\section*{Decay law and quenching yield for randomly placed acceptors}

An excited luminescent ion can lose its energy to a nearby ion instead of emitting a photon. In cross relaxation between two Sm$^{3+}$ ions, the excited ion (the donor) gives part of its energy to an ion in the ground state (the acceptor), and both end in intermediate levels. The rate depends on the distance between the ions. In a glass with random ion positions, each donor therefore has its own decay rate, and the observed decay is an average over all surroundings. This tutorial derives that average and then the fraction of light that survives.

\subsection*{Premises and conventions}

\begin{enumerate}
\item Without acceptors, every donor decays exponentially with the same lifetime $\tau$. Its radiative rate $k_r$ is part of $1/\tau$ and is the same for all donors.
\item An acceptor at distance $R$ adds the transfer rate
\begin{equation}
w(R)=\frac{1}{\tau}\left(\frac{R_0}{R}\right)^{s},\qquad s>3 .
\label{eq:rate}
\end{equation}
The critical distance $R_0$ is thus the distance at which transfer to one acceptor is as fast as the decay without acceptors. The rates of several acceptors add.
\item The acceptors are fixed points, placed independently and uniformly around the donor with number density $C$. No minimum distance is imposed.
\item Excitation is weak and equally probable for every donor. All other Sm$^{3+}$ ions near an excited one are then taken to be in the ground state, so that $C$ is the Sm$^{3+}$ density itself.
\item Excitation does not hop from donor to donor, and transferred energy neither returns nor produces light in the observed emission band.
\end{enumerate}

The symbol $I(t)$ denotes the emission intensity after a short excitation pulse at $t=0$, normalised to $I(0)=1$. Because $k_r$ is common to all donors, $I(t)$ equals the average probability that a donor is still excited at time $t$.

\subsection*{Step 1: one donor with fixed surroundings}

Let $N$ acceptors sit at distances $R_1,\dots,R_N$. The probability $p(t)$ that the donor is still excited obeys
\begin{equation}
\frac{dp}{dt}=-\left[\frac{1}{\tau}+\sum_{i=1}^{N}w(R_i)\right]p,\qquad p(0)=1 .
\end{equation}
The bracket does not depend on time, so the solution is an exponential, which splits into factors:
\begin{equation}
p(t)=e^{-t/\tau}\prod_{i=1}^{N}e^{-w(R_i)t} .
\label{eq:single}
\end{equation}

\subsection*{Step 2: average over the positions}

Place the $N$ acceptors in a ball of radius $R_V$ and volume $V=4\pi R_V^3/3$ centred on the donor, with $C=N/V$. The positions are independent, so the average of the product in (\ref{eq:single}) is the product of $N$ equal averages:
\begin{equation}
I_N(t)=e^{-t/\tau}\left[\frac{1}{V}\int_0^{R_V}e^{-w(R)t}\,4\pi R^2\,dR\right]^N .
\end{equation}
Write the exponential in the integral as $1-(1-e^{-wt})$. The first term integrates to $V$, and $1/V=C/N$ gives
\begin{equation}
I_N(t)=e^{-t/\tau}\left[1-\frac{C J_V(t)}{N}\right]^N,\qquad
J_V(t)=\int_0^{R_V}\left(1-e^{-w(R)t}\right)4\pi R^2\,dR .
\label{eq:finite}
\end{equation}

Now let the ball grow at fixed $C$, so that $N\to\infty$. The integral $J_V$ tends to a finite limit $J$. At small $R$ its integrand is at most $4\pi R^2$. At large $R$ the inequality $1-e^{-y}\le y$ bounds it by $4\pi R^2\,w(R)\,t$, which falls as $R^{2-s}$ and is integrable because $s>3$. Since $(1-a_N/N)^N\to e^{-a}$ when $a_N\to a$,
\begin{equation}
I(t)=\exp\left[-\frac{t}{\tau}-C J(t)\right],\qquad
J(t)=\int_0^{\infty}\left(1-e^{-w(R)t}\right)4\pi R^2\,dR .
\label{eq:average}
\end{equation}
The quantity $J(t)$ is a volume. Each point around the donor contributes to it with the probability that an acceptor there would have taken the energy by time $t$, if transfer to that acceptor were the only decay path.

\subsection*{Step 3: the volume integral}

For $t>0$ introduce the dimensionless variable
\begin{equation}
y=w(R)\,t=\frac{t}{\tau}\left(\frac{R_0}{R}\right)^s,
\qquad\mbox{so that}\qquad
R^3=R_0^3\left(\frac{t}{\tau}\right)^{3/s}y^{-3/s} .
\label{eq:subst}
\end{equation}
Since $4\pi R^2\,dR=d(4\pi R^3/3)$, integration by parts gives
\begin{equation}
J=\left[\frac{4\pi R^3}{3}\left(1-e^{-y}\right)\right]_{R=0}^{R=\infty}
-\int_{R=0}^{R=\infty}\frac{4\pi R^3}{3}\,e^{-y}\,dy .
\end{equation}
The boundary term vanishes at $R=0$ because $R^3\to0$ while the bracket stays below 1. It vanishes at infinity because $1-e^{-y}\le y$ and $R^3y$ falls as $R^{3-s}$. As $R$ runs from $0$ to $\infty$, $y$ runs from $\infty$ to $0$. Reversing these limits removes the minus sign, and (\ref{eq:subst}) yields
\begin{equation}
J=\frac{4\pi R_0^3}{3}\left(\frac{t}{\tau}\right)^{3/s}\int_0^\infty y^{-3/s}e^{-y}\,dy
=\frac{4\pi R_0^3}{3}\,\Gamma\left(1-\frac{3}{s}\right)\left(\frac{t}{\tau}\right)^{3/s} .
\label{eq:J}
\end{equation}
The last integral is the definition of the gamma function, and it converges because $3/s<1$.

\subsection*{Step 4: the Inokuti--Hirayama decay law}

Define the critical concentration as one acceptor per sphere of radius $R_0$:
\begin{equation}
C_0=\frac{3}{4\pi R_0^3} .
\label{eq:C0}
\end{equation}
Inserting (\ref{eq:J}) into (\ref{eq:average}) gives
\begin{equation}
I(t)=\exp\left[-\frac{t}{\tau}-\Gamma\left(1-\frac{3}{s}\right)\frac{C}{C_0}\left(\frac{t}{\tau}\right)^{3/s}\right] .
\label{eq:IH}
\end{equation}
The momentary decay rate follows by differentiation:
\begin{equation}
-\frac{d\ln I}{dt}=\frac{1}{\tau}\left[1+\frac{3}{s}\,\Gamma\left(1-\frac{3}{s}\right)\frac{C}{C_0}\left(\frac{t}{\tau}\right)^{3/s-1}\right] .
\end{equation}
The exponent $3/s-1$ is negative, so the rate falls with time towards $1/\tau$. Donors with close acceptors tend to decay first, which leaves a population with more distant acceptors.

Equation (\ref{eq:IH}) also gives a way to read data. If $\tau$ and $s$ are known, a plot of $\ln I+t/\tau$ against $(t/\tau)^{3/s}$ is a straight line through the origin. Its slope is $-\Gamma(1-3/s)\,C/C_0$, which yields $C_0$ for known $C$, and then $R_0$ from (\ref{eq:C0}).

\subsection*{Step 5: the relative yield}

An excited donor emits on average $k_r\int_0^\infty I\,dt$ photons. Without acceptors this number is $k_r\tau$. The relative yield is the ratio
\begin{equation}
\eta=\frac{1}{\tau}\int_0^\infty I(t)\,dt .
\label{eq:yielddef}
\end{equation}
The same ratio holds under steady weak pumping. If each ion is excited at a constant rate $G$, the excitations made a time $t$ ago survive with probability $I(t)$. The excited fraction is therefore $G\int_0^\infty I\,dt$, and the emission is proportional to it.

Now take $s=6$, the exponent for dipole--dipole transfer: the interaction energy varies as $R^{-3}$, and Fermi's golden rule makes the rate proportional to its square. With $\Gamma(1/2)=\sqrt{\pi}$ and
\begin{equation}
g=\frac{\sqrt{\pi}}{2}\,\frac{C}{C_0},
\label{eq:g}
\end{equation}
the decay law becomes $I=\exp[-t/\tau-2g\sqrt{t/\tau}\,]$. Substituting $t/\tau=u^2$ gives
\begin{equation}
\eta=\int_0^\infty 2u\,e^{-u^2-2gu}\,du .
\end{equation}
Write $2u=(2u+2g)-2g$. The first part is the negative derivative of the exponential and integrates to 1. In the second part, complete the square through $u^2+2gu=(u+g)^2-g^2$:
\begin{equation}
\eta=1-2g\,e^{g^2}\int_g^\infty e^{-v^2}\,dv ,\qquad v=u+g .
\end{equation}
The remaining integral is $(\sqrt{\pi}/2)\,\mathrm{erfc}(g)$ by definition of the complementary error function. Hence
\begin{equation}
\eta=1-\sqrt{\pi}\,g\,e^{g^2}\,\mathrm{erfc}(g) .
\label{eq:yield}
\end{equation}

Two limits show how quenching sets in. For $g\to0$, $e^{g^2}\mathrm{erfc}(g)\to1$, so to first order
\begin{equation}
\eta\simeq1-\sqrt{\pi}\,g=1-\frac{\pi}{2}\,\frac{C}{C_0} .
\end{equation}
For $g\to\infty$, set $z=2gu$ in the integral for $\eta$:
\begin{equation}
\eta=\frac{1}{2g^2}\int_0^\infty z\,e^{-z-z^2/(4g^2)}\,dz\;\to\;\frac{1}{2g^2}=\frac{2}{\pi}\left(\frac{C_0}{C}\right)^2 .
\end{equation}
The integral tends to $\int_0^\infty z\,e^{-z}\,dz=1$. The yield per excited ion thus starts with a linear loss and ends with an inverse-square fall.

How concentrated must the acceptors be before the inverse-square law describes the yield? The plot compares the full result (\ref{eq:yield}) with this limit as a function of $C/C_0$, for $s=6$. At $C=C_0$ the limit gives 0.637 where the full yield is only 0.276, while at $C=10\,C_0$ the two curves nearly coincide.

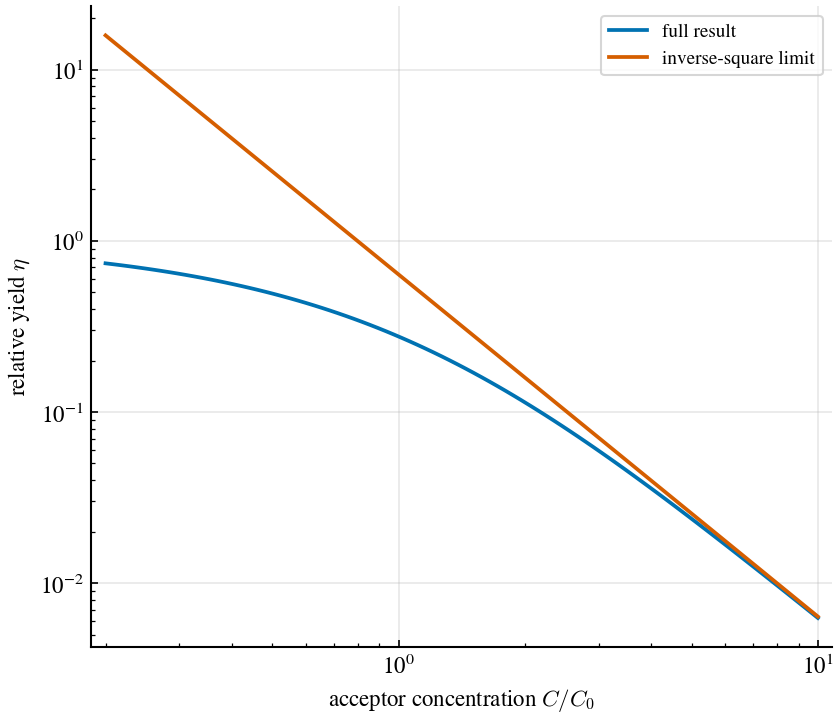

The integrand $2u\,e^{-u^2-2gu}$ decreases with $g$ at every $u>0$, so $\eta$ falls steadily from 1 to 0. It passes one half at a single concentration, found by solving (\ref{eq:yield}) numerically:
\begin{equation}
C_{1/2}=0.488\;C_0 .
\label{eq:half}
\end{equation}

\subsection*{Numerical illustration: a Sm$^{3+}$-doped borate glass converter}

Consider a model converter layer of Sm$^{3+}$-doped borate glass on a light-emitting diode chip. The layer satisfies the premises above, with an assumed exponent $s=6$, an assumed critical distance $R_0=1.0$ nm and an assumed lifetime $\tau=2.5$ ms. The Sm$^{3+}$ density is set to $C=0.1$ nm$^{-3}$.

Equation (\ref{eq:C0}) gives $C_0=0.239$ nm$^{-3}$. Then $C/C_0=0.419$, and (\ref{eq:g}) gives $g=0.371$.

At $t=\tau$ the decay law leaves $I(\tau)=e^{-1-2g}=0.175$ of the initial intensity, compared with $e^{-1}=0.368$ without acceptors. The relative yield from (\ref{eq:yield}) is
\begin{equation}
\eta=0.547 .
\end{equation}
Cross relaxation thus removes 45.3 percent of the light that the same number of excited ions would emit without it. The area under the normalised decay curve is $\eta\tau=1.37$ ms.

For this model glass, (\ref{eq:half}) places the half-yield concentration at $C_{1/2}=0.117$ nm$^{-3}$. The chosen density lies below it, in agreement with a yield above one half.